# Sphere–plane and two-sphere capacitance: limits and scaling

## Dimensional analysis

A conducting sphere of radius $a$ lies at gap $h$ above an infinite conducting plane, in a uniform, charge-free medium of permittivity $\varepsilon$ (SI units). The sphere is at potential $V$; the plane and infinity are at zero. The single dimensionless group is $x=h/a$, so the capacitance and the attraction at fixed $V$ are

$$C=4\pi\varepsilon a\,c(x),\qquad F=-\tfrac12V^2\frac{dC}{dh}=\pi\varepsilon V^2f(x),\qquad f=-2c'(x).$$

Scaling $a$ and $h$ together multiplies $C$ by the same factor and leaves $F$ unchanged.

## The series

Define bispherical coordinates from cylindrical ones by

$$\rho=\frac{2d\sin\eta}{w^2},\qquad z=\frac{2d\sinh\mu}{w^2},\qquad w^2=2(\cosh\mu-\cos\eta).$$

The plane is $\mu=0$. The sphere is $\mu=\alpha$, with $\cosh\alpha=1+x$ and $d=a\sinh\alpha$. Laplace's equation has solutions $w\,e^{\pm k\mu}P_l(\cos\eta)$, $k=l+\tfrac12$. The Legendre generating function, $1/w=\sum_l e^{-k|\mu|}P_l$, fixes the coefficients:

$$\phi=Vw\sum_{l\ge0}e^{-k\alpha}\,\frac{\sinh k\mu}{\sinh k\alpha}\,P_l(\cos\eta).$$

Each $w\,e^{k\mu}P_l$ is singular at the focus $z=d$ inside the sphere and tends to $2d/r$ at large distance $r$. By Gauss's law it carries charge $8\pi\varepsilon d$. Its partner with $e^{-k\mu}$ is regular inside the sphere and contributes none. Hence $C=8\pi\varepsilon d\sum_l(e^{2k\alpha}-1)^{-1}$. Expand geometrically and sum over $l$:

$$c=S(\alpha)\sinh\alpha,\qquad S=\sum_{n\ge1}\frac1{\sinh n\alpha},\qquad f=2\sum_{n\ge1}\frac{n\coth n\alpha-\coth\alpha}{\sinh n\alpha}.$$

## Small gap, $x\ll1$

For $\operatorname{Re}s>1$ the Mellin transform of $S$ is

$$\int_0^\infty\alpha^{s-1}S\,d\alpha=2(1-2^{-s})\,\Gamma(s)\,\zeta(s)^2.$$

Shift the inversion contour leftward. The double pole at $s=1$ and the simple pole at $s=-1$ contribute; zeros cancel the poles of $\Gamma$ at $0$ and $-2$. With Euler's constant $\gamma$,

$$S=\frac{\ln(2/\alpha)+\gamma}{\alpha}+\frac{\alpha}{72}+O(\alpha^3).$$

Insert $\alpha=\sqrt{2x}\,(1-x/12+\dots)$ and $\sinh\alpha/\alpha=1+x/3+\dots$, and put $L=\tfrac12\ln(2/x)+\gamma$:

$$c=L+x\left(\frac L3+\frac19\right)+O(x^2\ln x),\qquad f=\frac1x-\frac{2L}3+\frac19+O(x\ln x).$$

Termwise differentiation is allowed because it multiplies the exponentially decaying Mellin integrand by $-s/\alpha$. To leading order,

$$C\simeq4\pi\varepsilon a\left[\tfrac12\ln\frac{2a}{h}+\gamma\right],\qquad F\simeq\frac{\pi\varepsilon aV^2}{h}.$$

Each tenfold reduction of the gap adds $2\pi\varepsilon a\ln10$ to $C$.

## Large gap, $x\gg1$

With $u=1/(2\cosh\alpha)=1/[2(1+x)]$, the terms of $c$ are $1$, $u$, $u^2/(1-u^2)$ and a remainder $O(u^3)$. Therefore

$$c=1+\frac1{2x}-\frac1{4x^2}+O(x^{-3}),\qquad f=\frac1{x^2}-\frac1{x^3}+O(x^{-4}).$$

The capacitance tends to the isolated-sphere value $4\pi\varepsilon a$, and $F\simeq\pi\varepsilon a^2V^2/h^2$. At fixed gap the force grows as $a^2$ for a small sphere and as $a$ for a large one.

The slope of $f(x)$ on logarithmic axes steepens from $-1$ to $-2$ as the gap grows past the sphere's radius. The full series, which holds for any $a$ and $V$, lies below both leading laws, approaching $1/x$ at small gap and $1/x^2$ at large gap. Between the marked gaps, $x=0.0644$ and $x=10.2$, both laws exceed it by more than one tenth.

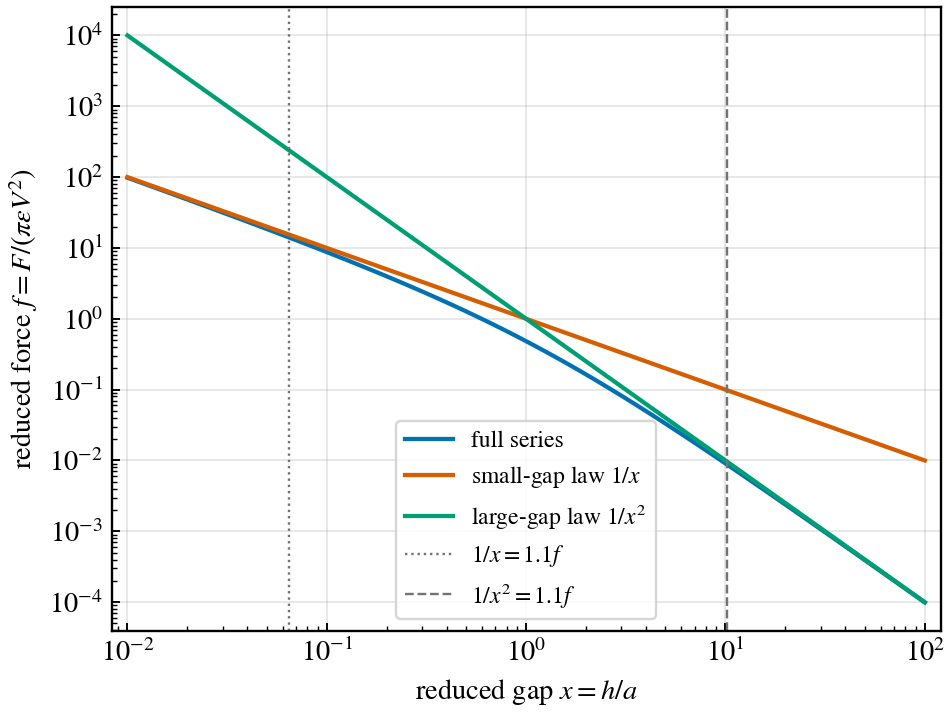

## Crossovers

The leading force laws $1/x$ and $1/x^2$ meet at $h=a$, where the series gives $f=0.483$. Solving with the full series:

- $1/x$ exceeds $f$ by one tenth at $x=0.0644$.
- $1/x^2$ exceeds $f$ by one tenth at $x=10.2$.
- The plane doubles the isolated capacitance at $x=0.144$.

## Two equal spheres

Replace the plane by the mirror sphere $\mu=-\alpha$, so that the gap is $2h$. Potentials $\pm V$ reproduce the field above, and the capacitance between the spheres is $C/2$.

For a common potential $V$, the ratio of hyperbolic sines in $\phi$ becomes one of cosines. The same charge count gives the total capacitance

$$C_{\rm tot}=8\pi\varepsilon a\,c_+,\qquad c_+=\sinh\alpha\sum_{n\ge1}\frac{(-1)^{n+1}}{\sinh n\alpha}=[S(\alpha)-2S(2\alpha)]\sinh\alpha.$$

At large gap $c_+=1-1/(2x)+\dots$. At small gap the logarithms of $\alpha$ cancel:

$$c_+=\ln2+\frac{4\ln2-1}{12}\,x+O(x^2).$$

Touching spheres thus have $C_{\rm tot}=8\pi\varepsilon a\ln2$. Their repulsion, $\tfrac12V^2\,dC_{\rm tot}/d(2h)$, tends to the finite value $\pi\varepsilon V^2(4\ln2-1)/6$.

## Pt-coated Kelvin probe above Au

Model the tip as a sphere of assumed radius $a=50$ nm in vacuum. Assume that each surface has a uniform work function equal to its compiled (111) value: $W_{\rm Pt}=5.91$ eV (Tran 2019) and $W_{\rm Au}=5.33$ eV (Patra 2017). A tip bias $V_b$ lowers the tip's Fermi level by $eV_b$, with $e$ the elementary charge, so

$$V=V_b-V_0,\qquad V_0=(W_{\rm Pt}-W_{\rm Au})/e=0.580\ \text{V}.$$

The force vanishes at $V_b=V_0$ for every $a$ and $h$. At zero bias the model's scales are $4\pi\varepsilon_0a=5.56 \times 10^{-18}$ F and $\pi\varepsilon_0V_0^2=9.36$ pN. The last two columns give the force divided by its small-gap and large-gap leading laws.

| $h$ (nm) | $x$ | $C$ (F) | $F$ (pN) | $xf$ | $x^2f$ |
|---|---|---|---|---|---|
| 1 | 0.0200 | 1.61 × 10⁻¹⁷ | 451 | 0.964 | 0.0193 |
| 5 | 0.100 | 1.20 × 10⁻¹⁷ | 81.8 | 0.874 | 0.0874 |
| 50 | 1 | 7.46 × 10⁻¹⁸ | 4.52 | 0.483 | 0.483 |
| 500 | 10 | 5.83 × 10⁻¹⁸ | 0.0849 | 0.0907 | 0.907 |

The small-gap and large-gap expansions of $f$ give, respectively, 451 pN for the first row and 0.0842 pN for the last.

## Voltage and stiffness

Hang the tip on a spring of stiffness $K$, with no further force. A second group appears, $\Lambda=\pi\varepsilon V^2/(Ka)$. Equilibrium is stable while $-dF/dh<K$, so the tip snaps in at the gap $x_c$ where $-\Lambda f'(x_c)=1$.

The expansions give $-f'\simeq x^{-2}-1/(3x)$ at small gap and $-f'\simeq2x^{-3}-3x^{-4}$ at large gap. One iteration in each regime yields

$$x_c\simeq\sqrt\Lambda-\frac\Lambda6\quad(\Lambda\ll1),\qquad x_c\simeq(2\Lambda)^{1/3}-\frac12\quad(\Lambda\gg1).$$

The leading terms cross at $\Lambda=4$, where the scaling changes from $|V|$ to $|V|^{2/3}$. For an assumed $K=1$ N/m at zero bias, $\Lambda$ is 1.87 × 10⁻⁴. The model tip is then in the small-gap regime and snaps in at a gap of 0.682 nm.